# Self-heating of a narrow line: margin comments on a wrong runaway current

The attempt in comments 3 and 4 is **wrong**. It gives a narrow line the temperature coefficient of resistivity of the bulk metal, and so puts thermal runaway at too low a current. Comments 1 and 2 state the premises against which it is tested.

## Premises

**1. Beside "thermal resistance".** A straight line of cross-section $A$ carries a uniform current density $j$, held fixed by a current source. Its temperature $T$ is uniform over the cross-section and lies $\Delta T=T-T_0$ above that of the substrate. Per unit length the line loses heat at the rate $\Delta T/R_{\rm th}$. Thus $R_{\rm th}$ is a thermal resistance *times* length, in K m/W: a segment of length $L$ has the thermal resistance $R_{\rm th}/L$. Both $A$ and $R_{\rm th}$ are taken independent of temperature. For a long line we drop heat conduction along the axis; comment 12 restores it. In a steady state, Joule heating per unit length equals cooling:

$$j^2A\,\rho(T)=\frac{\Delta T}{R_{\rm th}}.\tag{1}$$

**2. Beside "resistivity".** We take the Drude form $\rho=G/\ell$, with mean free path $\ell$ and a constant $G$. The scattering rates of the bulk, the surfaces and the grain boundaries are taken to add (Matthiessen's rule):

$$\rho(T)=G\left[\frac{1}{\lambda(T)}+\frac{C_s}{w}+\frac{C_g}{d}\right].\tag{2}$$

Here $\lambda$ is the bulk mean free path, $w$ the width and $d$ the grain size. The pure numbers $C_s$ and $C_g$, like $w$ and $d$, are independent of temperature. The bulk resistivity is taken to be linear for all $\Delta T\ge0$:

$$\rho_b(T)=\frac{G}{\lambda(T)}=\rho_{b0}(1+\alpha_b\Delta T),\qquad \alpha_b>0.\tag{3}$$

With $\lambda_0=\lambda(T_0)$ this fixes $G=\rho_{b0}\lambda_0$. At $T_0$ the line has the resistivity

$$\rho_0=\rho_{b0}+\rho_s=r\rho_{b0},\qquad r=1+\lambda_0\left(\frac{C_s}{w}+\frac{C_g}{d}\right),\tag{4}$$

where $\rho_s$ collects the two boundary terms.

The setting is a ruthenium line of width 15 nm on a substrate at 300 K. We represent it by a model metal line with the assumed parameters below, so every numerical result is the model's and none is a measured property of ruthenium.

| Assumed parameter | Value |
|---|---|
| Height of the rectangular cross-section | 30 nm |
| Grain size $d$ | 10 nm |
| Bulk resistivity $\rho_{b0}$ | 7.0 × 10⁻⁸ Ω m |
| Bulk mean free path $\lambda_0$ | 7 nm |
| Bulk coefficient $\alpha_b$ | 0.004 K⁻¹ |
| Surface factor $C_s$ | 0.5 |
| Grain-boundary factor $C_g$ | 1.5 |
| $R_{\rm th}$ | 1 K m/W |

These give $r$ = 2.28 and $\rho_0$ = 1.60 × 10⁻⁷ Ω m. Surfaces and grain boundaries supply the larger part of $\rho_0$, namely 56.2 %.

## The wrong attempt

**3. Beside "insert the linear law" (wrong).** The attempt includes the size effect in $\rho_0$ and takes the coefficient from the bulk metal:

$$\rho(T)=\rho_0(1+\alpha_b\Delta T).\tag{W1}$$

With the abbreviation $a=\rho_0AR_{\rm th}$, the balance (1) becomes $\Delta T=aj^2(1+\alpha_b\Delta T)$. Its solution, and the current density at which the denominator vanishes, are

$$\Delta T_{\rm wrong}=\frac{aj^2}{1-\alpha_baj^2},\qquad j_{\rm wrong}=\frac{1}{\sqrt{\alpha_ba}}.\tag{W2}$$

**4. Beside the answer (wrong).** The model line has $a$ = 7.19 × 10⁻¹⁵ K cm⁴/A². The attempt therefore predicts runaway at 1.86 × 10⁸ A/cm², a current of 0.839 mA. It declares that no steady state exists at the higher current density $j_*$ = 2.0 × 10⁸ A/cm².

## The symptom

**5. Beside "no steady state at $j_*$".** Evaluate both sides of (1) at $j_*$, taking the resistivity directly from (2) and (3). At $\Delta T=0$ the heating is 288 W/m and the cooling is zero. At a trial rise of 700 K the heating is 640 W/m and the cooling is larger, 700 W/m. Both sides are continuous in $\Delta T$, so they are equal somewhere in between. The premises have a steady state where the attempt denies one.

**6. Beside the dependence on grain size.** The formula betrays itself without numbers as well. Written out, it reads

$$j_{\rm wrong}=\frac{1}{\sqrt{r\,\alpha_b\rho_{b0}AR_{\rm th}}},$$

so finer grains, which raise $r$, would lower the threshold at fixed $A$ and $R_{\rm th}$.

Now regard heating and cooling as functions of $\Delta T$. Both are straight lines, and the heating starts higher. They meet at a positive $\Delta T$ if the heating has the smaller slope, and otherwise they do not. The boundary terms of (2) add the same heat $j^2A\rho_s$ at every temperature, which lifts the heating line and leaves its slope unchanged. They move the crossing point but cannot decide whether there is one. A threshold that contains $r$ contradicts the premises.

## The faulty line

**7. Beside (W1).** The algebra after (W1) is sound; the fault is (W1) itself. Expanding it with (3) and (4) gives

$$\rho_0(1+\alpha_b\Delta T)=\rho_b(T)+\rho_s+\underbrace{\rho_s\alpha_b\Delta T}_{\text{spurious}}.$$

The last term makes boundary scattering grow with temperature, although nothing in the boundary terms of (2) depends on temperature. The attempt has taken $\rho_0$ from the line and $\alpha_b$ from the bulk, and their product is $r$ times the true slope $d\rho/dT$.

A uniform warming at vanishing current isolates the fault. For a rise of 100 K, equations (2) and (3) raise the resistance of the model line by 17.5 %, whereas (W1) raises it by 40 %.

## The mended derivation

**8. Beside "$\alpha$".** A temperature coefficient is a slope divided by a reference value, $\alpha=\rho_0^{-1}\,d\rho/dT$, and both must belong to the same conductor. Equations (2) to (4) give $\rho(T)=\rho_0+\rho_{b0}\alpha_b\Delta T$. Hence

$$\rho(T)=\rho_0(1+\alpha\Delta T),\qquad \alpha=\alpha_b\frac{\rho_{b0}}{\rho_0}=\frac{\alpha_b}{r}.\tag{5}$$

What carries over from the bulk to the line is the slope, $\alpha\rho_0=\alpha_b\rho_{b0}$. The model line has $\alpha$ = 0.00175 K⁻¹.

**9. Beside the denominator.** Inserting (5) in (1) gives $\Delta T=aj^2(1+\alpha\Delta T)$, with the same $a=\rho_0AR_{\rm th}$ as before. Collecting the terms in $\Delta T$ yields

$$\boxed{\Delta T=\frac{aj^2}{1-\alpha aj^2},\qquad j_c=\frac{1}{\sqrt{\alpha a}}=\frac{1}{\sqrt{\alpha_b\rho_{b0}AR_{\rm th}}}.}\tag{6}$$

This holds for $j<j_c$ in a long line at fixed current, with constant $A$ and $R_{\rm th}$, additive scattering rates, temperature-independent boundary terms and the linear law (3).

Define the loop gain $u=\alpha aj^2=(j/j_c)^2$. Without feedback the rise would be $aj^2$. That rise increases the resistance and causes a further rise $u\,aj^2$, which causes $u^2aj^2$, and so on. For $u<1$ the geometric series $aj^2(1+u+u^2+\dots)$ sums to (6).

The factor $r$ has cancelled from $j_c$, as comment 6 demands. At equal $j$, $A$ and $R_{\rm th}$, the narrow line heats $r$ times as much as a line of bulk resistivity, yet the two run away at the same current density. A warmer substrate also leaves $j_c$ unchanged, because the slope of (5) is the same at every reference temperature.

**10. Beside "no steady state at or above $j_c$".** At $u=1$ the balance reads $0=aj^2$ and has no solution. For $u>1$ its formal root is negative and would require the negative resistivity $\rho_0/(1-u)$, so it is no state of the line.

To see what happens instead, give the line a constant heat capacity $c_v$ per volume. The difference between heating and cooling is then $c_vA\,d(\Delta T)/dt$. With $\tau=c_vAR_{\rm th}$,

$$\tau\frac{d(\Delta T)}{dt}=aj^2-(1-u)\,\Delta T.\tag{7}$$

For a current switched on at $t=0$, with $\Delta T(0)=0$, the solution is

$$\Delta T(t)=\frac{aj^2}{1-u}\left[1-e^{-(1-u)t/\tau}\right].$$

Below $j_c$ it settles at (6) with the time constant $\tau/(1-u)$, so the steady state is stable. At $j_c$ the limit $u\to1$ gives $\Delta T=aj^2t/\tau$, which grows without bound. Above $j_c$ the growth is exponential, at the rate $(u-1)/\tau$.

**11. Beside "fixed current".** If the electric field $E$ is held fixed instead, then $j=E/\rho$, and (1) becomes

$$\Delta T\,(1+\alpha\Delta T)=\frac{E^2AR_{\rm th}}{\rho_0}.$$

The left side rises monotonically from zero without bound, so every field has one steady state with $\Delta T\ge0$. Its current density follows from solving (6) for $j$:

$$j=\sqrt{\frac{\Delta T}{a(1+\alpha\Delta T)}}.\tag{8}$$

As the field and the temperature grow, $j$ approaches $j_c$ from below. The runaway threshold under current drive is thus the upper bound of the steady current density under voltage drive.

**12. Beside "long line".** Let the line have length $L$, a constant thermal conductivity $\kappa$, and both ends held at $T_0$. Conduction along the axis $x$ adds $\kappa A\,\partial_x^2\Delta T$ to the heat gained per unit length, and (7) becomes

$$\tau\,\partial_t\Delta T=\Lambda^2\partial_x^2\Delta T-(1-u)\,\Delta T+aj^2,\qquad \Lambda=\sqrt{\kappa AR_{\rm th}}.$$

Expand $\Delta T$ in the modes $\sin(n\pi x/L)$, with $n=1,2,\dots$ Mode $n$ relaxes at the rate $(1+n^2\pi^2\Lambda^2/L^2-u)/\tau$. The mode $n=1$ is the first to lose its damping, and the uniform source drives it with the nonzero coefficient $4aj^2/\pi$. The threshold is therefore

$$j_c(L)=j_c\sqrt{1+\frac{\pi^2\Lambda^2}{L^2}},$$

which is close to $j_c$ when $L\gg\pi\Lambda$. An assumed $\kappa$ = 50 W/(m K) gives $\Lambda$ = 150 nm. For a length of 5 μm the cooled ends then raise the threshold by 0.44 %.

For $u<1$ the steady solution that vanishes at $x=0$ and $x=L$ is

$$\Delta T(x)=\frac{aj^2}{1-u}\left[1-\frac{\cosh[(x-L/2)/\Lambda_u]}{\cosh[L/(2\Lambda_u)]}\right],\qquad \Lambda_u=\frac{\Lambda}{\sqrt{1-u}}.$$

For the rise in (6), "long" therefore means $L\gg\Lambda_u$, and that rise holds at distances from both ends much larger than $\Lambda_u$.

## The size of the error

**13. Beside the threshold.** Dividing (W2) by (6) gives

$$\frac{j_{\rm wrong}}{j_c}=\sqrt{\frac{\alpha}{\alpha_b}}=\frac{1}{\sqrt r}.$$

The long model line runs away at $j_c$ = 2.82 × 10⁸ A/cm², a current of 1.27 mA. The wrong value, 0.839 mA, is too low by 33.8 %.

**14. Beside the temperature rise.** For $u<1/r$, where both formulas give a steady state, the relative excess of the wrong rise is

$$\frac{\Delta T_{\rm wrong}}{\Delta T}-1=\frac{(r-1)u}{1-ru}.$$

It vanishes as $j^2$ at small current, because both formulas begin with $aj^2$, and it diverges as $j$ approaches $j_{\rm wrong}$.

| $j$ (A/cm²) | Mended rise (K) | Wrong rise (K) | Excess (%) |
|---|---|---|---|
| 2.0 × 10⁷ | 2.89 | 2.91 | 0.65 |
| 5.0 × 10⁷ | 18.6 | 19.4 | 4.4 |
| 1.0 × 10⁸ | 82.3 | 101 | 22.7 |
| 1.5 × 10⁸ | 226 | 459 | 103 |
| 2.0 × 10⁸ | 580 | no steady state | undefined |

The last row is the steady state that comment 5 bracketed.

**15. Beside a temperature limit.** If the rise may not exceed $\Delta T_m$, equation (8) gives the allowed current density. The slip multiplies it by

$$\sqrt{\frac{1+\alpha\Delta T_m}{1+\alpha_b\Delta T_m}},$$

which tends to 1 for a small limit and to $1/\sqrt r$ for a large one. For a limit of 10 K the allowed current comes out too low by 1.1 %, less than a tenth of the relative error in the threshold.

Equation (8) turns a temperature limit into an allowed current density, plotted here for the long model line with the mended $\alpha$ = 0.00175 K⁻¹ and with the bulk $\alpha_b$ = 0.004 K⁻¹ in its place, at the same $a$. The curves nearly coincide for small limits, separate as $\alpha_b\Delta T_m$ becomes comparable to 1, and level off toward $j_c$ = 2.82 × 10⁸ A/cm² and $j_{\rm wrong}$ = 1.86 × 10⁸ A/cm². The linear law (3) is continued beyond the temperatures a real line would survive, to show the approach to these two thresholds.

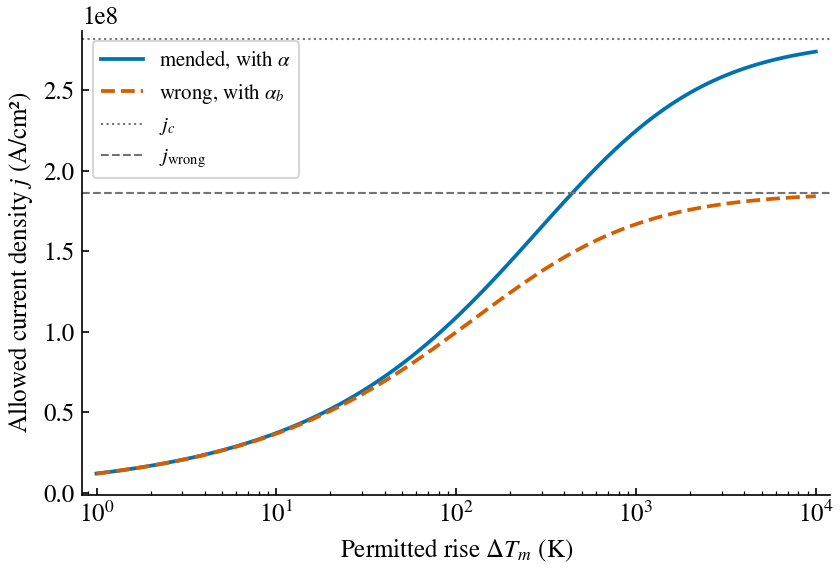

**16. Beside the electromigration lifetime.** Take Black's law, $t_{50}\propto j^{-m}\exp(E_a/k_BT)$, for the median lifetime, with a temperature-independent prefactor and an assumed activation energy $E_a$ = 1.5 eV. At equal $j$ the current factor cancels, whatever the exponent $m$:

$$\frac{t_{50}}{t_{50,\rm wrong}}=\exp\left[\frac{E_a}{k_B}\left(\frac{1}{T_0+\Delta T}-\frac{1}{T_0+\Delta T_{\rm wrong}}\right)\right].$$

At 1.0 × 10⁸ A/cm² the attempt makes the model line too hot by 18.7 K and its lifetime too short by a factor of 8.3.

**17. Beside "the line as its own thermometer".** The error changes sign when the temperature is inferred from the resistance. By (5), the fractional rise in resistance is $\alpha\Delta T$. Dividing it by $\alpha_b$ instead of $\alpha$ returns $\Delta T/r$. At 1.0 × 10⁸ A/cm² the model line is 82.3 K above the substrate, but its resistance, read with the bulk coefficient, indicates 36.0 K.